# Saturation by a static dose: response to changed conditions

## Statement

At time $t=0$, $N_0$ trimethylaluminium molecules of mass $m$ are sealed in a volume $V$ with a wafer of reactive area $A$, bearing $\sigma$ empty sites per unit area. The model gas is ideal, well mixed and at constant temperature $T$, with initial precursor pressure $p_0=N_0k_BT/V$. A molecule striking the wafer sticks with probability $s(1-\theta)$, where $s$ is constant and $\theta$ is the coverage, and irreversibly fills one site. Walls and reaction products are inert.

With mean speed $\bar v=\sqrt{8k_BT/\pi m}$, define

$$r=\frac{N_0}{\sigma A},\qquad \tau=\frac{4V}{s\bar vA},\qquad x=\frac t\tau .$$

Then

$$\theta=\frac{r\,[e^{(r-1)x}-1]}{r\,e^{(r-1)x}-1}\quad(r\ne1),\qquad \theta=\frac{x}{1+x}\quad(r=1).\tag{1}$$

The coverage tends to $\min(1,r)$. A positive target $\theta_*$ below this limit is reached at

$$t_*=t_0\,G(r),\qquad t_0=\frac\tau r=\frac{\sigma\sqrt{2\pi mk_BT}}{s\,p_0},\qquad G(r)=\frac{r}{r-1}\ln\frac{r-\theta_*}{r(1-\theta_*)},\tag{2}$$

with $G(1)=\theta_*/(1-\theta_*)$. As $r$ grows, $G$ decreases toward $G_\infty=-\ln(1-\theta_*)$.

## Proof

Conservation of molecules leaves the gas density $n=\sigma A(r-\theta)/V$. The impingement flux is $n\bar v/4$, so $\sigma\,d\theta/dt=s(1-\theta)\,n\bar v/4$, or

$$\frac{d\theta}{dx}=(r-\theta)(1-\theta).$$

Separation and partial fractions give, for $r\ne1$,

$$x=\int_0^\theta\frac{du}{(r-u)(1-u)}=\frac1{r-1}\ln\frac{r-\theta}{r(1-\theta)}.$$

For $r=1$ the integral is $\theta/(1-\theta)$. Inversion yields (1), whose exponential grows for $r>1$ and decays for $r<1$, giving the limits $1$ and $r$. Setting $\theta=\theta_*$ yields (2), with

$$G=\int_0^{\theta_*}\frac{du}{(1-u/r)(1-u)}.$$

The integrand decreases with $r$ toward $1/(1-u)$, which proves the behaviour of $G$.

## Question

One face of a 300 mm wafer receives a dose at 1.5 Pa and 500 K in 2000 cm³, with $m=$ 72 amu and $\theta_*=$ 0.99. Assume the model parameters $\sigma=$ 4 nm⁻² and $s=$ 0.001. Then $r=$ 1.54, $t_0=$ 0.192 s and $t_*=$ 1.96 s. How does $t_*$ respond to each change below, with the other settings held?

## Reasoning

1. **Pressure doubled.** This halves $t_0$ and doubles $r$, lowering $G$. The time falls to less than half.
2. **Volume doubled at fixed $p_0$.** Here $t_0$ stays and $r$ doubles. The time falls by a factor between $G_\infty/G(r)=$ 0.450 and 1, and is twice that of case 1.
3. **Volume doubled at fixed $N_0$.** Dilution doubles $t_0$ and leaves $r$ unchanged. The time doubles.
4. **Sticking coefficient $s$ doubled.** This halves $t_0$ and leaves $r$ unchanged. The time halves.
5. **Site density raised by a quarter.** Both $t_0$ and $G$ rise, so the time grows by more than a quarter.
6. **Reactive area doubled by a second wafer.** Although $t_0$ stays, $r$ halves and drops below $\theta_*$. The target becomes unreachable.

## Calculation

Equation (2) gives, for the model:

| Case | $r$ | $t_*$ (s) | Ratio to original time |
|---|---|---|---|
| 1 | 3.07 | 0.600 | 0.306 |
| 2 | 3.07 | 1.20 | 0.611 |
| 3 | 1.54 | 3.93 | 2 |
| 4 | 1.54 | 0.982 | 1/2 |
| 5 | 1.23 | 3.82 | 1.94 |
| 6 | 0.769 | not reached | – |

In case 6, equation (1) gives $\theta=$ 0.760 at the original $t_*$ and a final coverage of 0.769. This limit is independent of $s$, because it is set by the number of molecules per site.

The plot below shows the reduced time $G=t_*/t_0$ against $r$ for $\theta_*=$ 0.99, with vertical lines at the original setting and cases 1 to 5; case 6 has $r<\theta_*$ and no finite time. The curve rises steeply as $r$ falls toward 1 and flattens toward $G_\infty=$ 4.61 when molecules are in large excess. Raising the site density by a quarter therefore lifts $G$ from 10.2 to 15.9, while doubling the number of molecules lowers it only to 6.25.

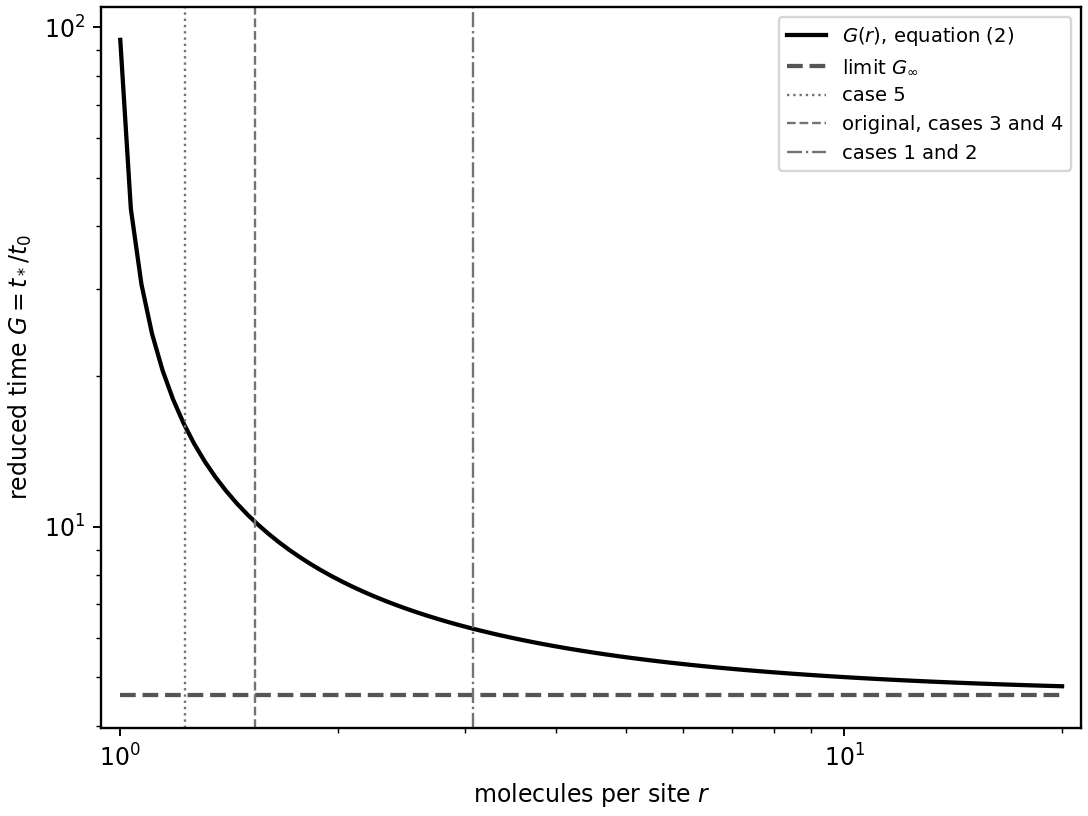

